\section*{Hydrogen permeation time lag: from fixed entry concentration to fixed entry flux}

\subsection*{Model and dimensional analysis}

Premises: a flat electroformed Ni--Fe membrane, $0<x<L$; one-dimensional diffusion with constant $D$, no trapping; initially empty; $c(L,t)=0$. Every hydrogen atom that exits gives one electron to the collected charge. Flux is positive towards the exit. Entry is first order:
\begin{equation}
-D\,\partial_x c(0,t)=k\,[c_0-c(0,t)],\qquad k>0 .
\end{equation}
The time lag $t_\ell$ is the time-axis intercept of the long-time straight line of charge against time.

Among $t_\ell,L,D,k,c_0$, $c_0$ alone contains amount of substance, so it drops out. The rest contain length and time, hence
\begin{equation}
t_\ell=\frac{L^2}{D}\,\theta(B),\qquad B=\frac{kL}{D}.
\end{equation}
Set $\xi=x/L$, $\tau=Dt/L^2$, $u=c/c_0$, $j=-\partial_\xi u(1,\tau)$ and $q=\int_0^\tau j\,d\tau'$. The charge per area is $Fc_0Lq$.

The two entry conditions are limits:
\begin{itemize}
\item $B\to\infty$ at fixed $c_0$: constant concentration, $u(0,\tau)=1$ for $\tau>0$.
\item $B\to0$ at fixed $J_0=kc_0$: constant flux $J_0$, because the maximum principle gives $0\le u(0,\tau)\le B/(1+B)$.
\end{itemize}

\subsection*{Lag for any $B$}

Multiply $\partial_\tau u=\partial_\xi^2u$ by $1+B\xi$ and integrate by parts twice. The entry condition removes $u(0,\tau)$:
\begin{equation}
\frac{d}{d\tau}\int_0^1(1+B\xi)\,u\,d\xi=B-(1+B)\,j .
\end{equation}
Integrate from the empty state. At long times $u\to u_s=j_s(1-\xi)$ with $j_s=B/(1+B)$, so
\begin{equation}
\frac{q}{j_s}\to\tau-\theta,\qquad
\theta=\frac{1}{1+B}\int_0^1(1+B\xi)(1-\xi)\,d\xi
=\frac16+\frac{1}{3(1+B)} .
\end{equation}

\subsection*{Small and large $B$}

Expanding $1/(1+B)$ gives
\begin{align}
B\ll1:\quad t_\ell&=\frac{L^2}{2D}-\frac{kL^3}{3D^2}+\dots\\
B\gg1:\quad t_\ell&=\frac{L^2}{6D}+\frac{L}{3k}+\dots
\end{align}
The leading terms are the constant-flux and constant-concentration lags. Small $L$, small $k$ or large $D$, with the other two fixed, leads to the first line; the opposite changes lead to the second.

Crossover: $\theta=1/3$, midway between the limits, at $B=1$, that is at $L=D/k$.

The lag for any $B$ is compared with its constant-flux and constant-concentration limits, in the scaled form $\theta=Dt_\ell/L^2$ against $B=kL/D$. The curve leaves the upper limit and approaches the lower one gradually: between $B=1/10$ and $B=10$ it falls from 0.470 to 0.197, which is most of the way.

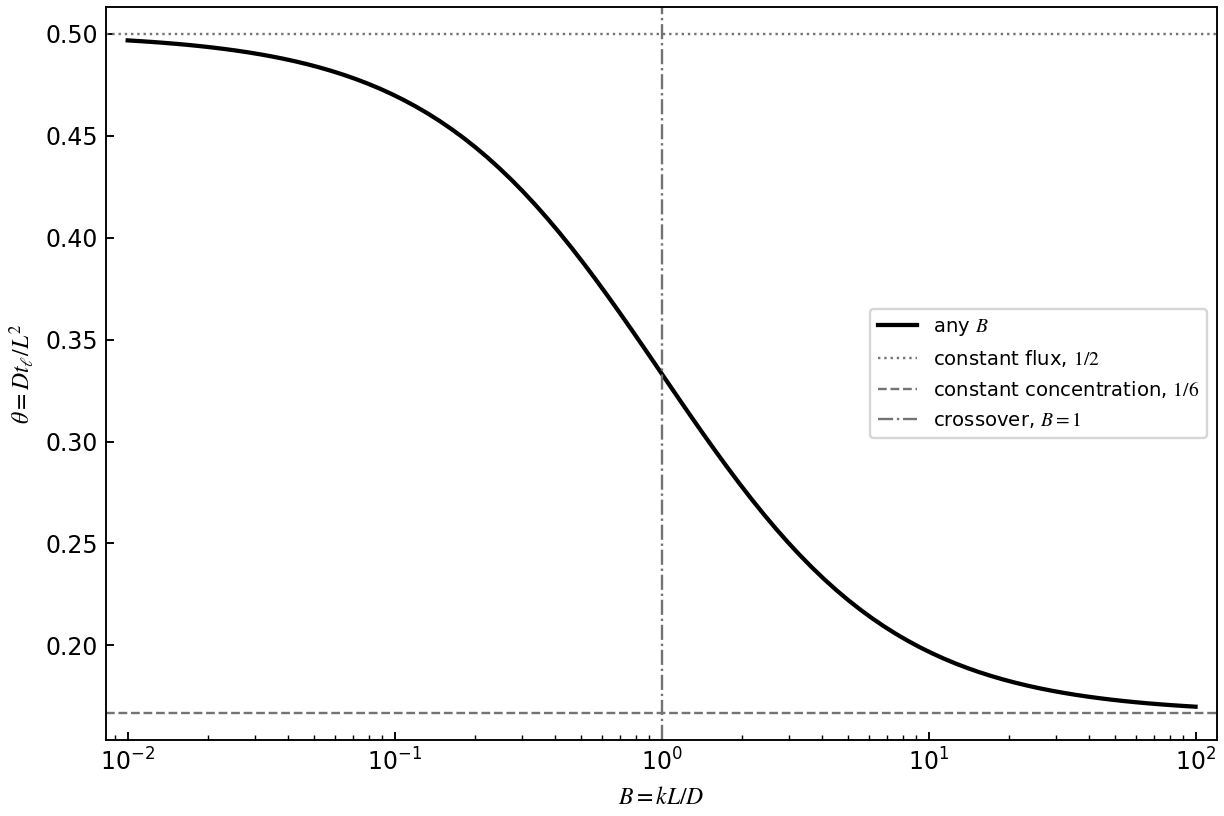

Evaluating $D$ as $L^2/(6t_\ell)$ returns
\begin{equation}
D_{\rm app}=D\,\frac{1+B}{3+B},
\end{equation}
which runs from $D/3$ at $B\to0$ to $D$ at $B\to\infty$.

\subsection*{Late times}

The deviation from $u_s$ is a sum of modes $\sin[\beta(1-\xi)]\,e^{-\beta^2\tau}$ with
\begin{equation}
\beta\cos\beta+B\sin\beta=0 .
\end{equation}
The lowest root lies in $\pi/2<\beta_1<\pi$. Projecting $u_s$ on this mode and integrating its exit flux from $\tau$ to $\infty$ gives
\begin{equation}
\frac{q}{j_s}=\tau-\theta+A_1e^{-\beta_1^2\tau}+\dots,\qquad
A_1=\frac{2(1+B)\sin\beta_1}{\beta_1(\beta_1^2+B\sin^2\beta_1)} .
\end{equation}
Linearising the root condition about $\pi/2$ and $\pi$:
\begin{equation}
\beta_1^2\simeq\frac{\pi^2}{4}+2B\ (B\ll1),\qquad
\beta_1^2\simeq\pi^2\Bigl(1-\frac2B\Bigr)\ (B\gg1).
\end{equation}
The limits of $A_1$ are $16/\pi^3$ and $2/\pi^2$. The relaxation time $L^2/(\beta_1^2D)$ thus falls from $4L^2/(\pi^2D)$ to $L^2/(\pi^2D)$.

The running intercept $\tau-q/j_s$ is below $\theta$ by a fraction $\varepsilon$ at
\begin{equation}
\tau_\varepsilon=\beta_1^{-2}\ln\frac{A_1}{\varepsilon\theta}
\end{equation}
in the first-mode approximation.

\subsection*{Early times}

With $z=\sqrt s$, the Laplace transform of the exit flux is
\begin{equation}
\tilde j=\frac{B}{z\,(z\cosh z+B\sinh z)}\simeq\frac{2B\,e^{-z}}{z(z+B)}\quad(z\gg1).
\end{equation}
Inversion gives
\begin{equation}
\frac{j}{j_s}\simeq2(1+B)\,e^{B+B^2\tau}\,{\rm erfc}\,X,\qquad
X=\frac{1+2B\tau}{2\sqrt\tau}.
\end{equation}
For $X\gg1$, ${\rm erfc}\,X\simeq e^{-X^2}(1-\tfrac{1}{2X^2})/(X\sqrt\pi)$, so
\begin{equation}
\frac{j}{j_s}\simeq\frac{4(1+B)}{1+2B\tau}\sqrt{\frac{\tau}{\pi}}\;e^{-1/(4\tau)}
\left[1-\frac{2\tau}{(1+2B\tau)^2}\right].
\end{equation}
For $B\gg1$ the prefactor changes from $\tau^{1/2}$ to $\tau^{-1/2}$ at $2B\tau=1$, that is at $t=L/(2k)$.

\subsection*{Numbers for a model membrane}

Assumed: $D=$ 0.1 $\mu$m$^2$/s and $k=$ 0.02 $\mu$m/s. The crossover thickness is $D/k=$ 5 $\mu$m.

\begin{center}
\begin{tabular}{ccccc}
$L$ ($\mu$m) & $B$ & $L^2/(6D)$ (s) & $t_\ell$ (s) & $L^2/(2D)$ (s)\\ \hline
1 & 0.200 & 1.67 & 4.44 & 5\\
5 & 1 & 41.7 & 83.3 & 125\\
20 & 4 & 667 & 933 & 2000\\
100 & 20 & 1.67 × 10⁴ & 1.83 × 10⁴ & 50000
\end{tabular}
\end{center}

At $L=$ 20 $\mu$m:
\begin{itemize}
\item $D_{\rm app}/D=$ 0.714.
\item $\beta_1=$ 2.57 and $A_1=$ 0.270. For $\varepsilon=$ 0.01 the running intercept needs $t=$ 2880 s.
\end{itemize}
At $L=$ 100 $\mu$m the early-time crossover $L/(2k)$ is 2500 s.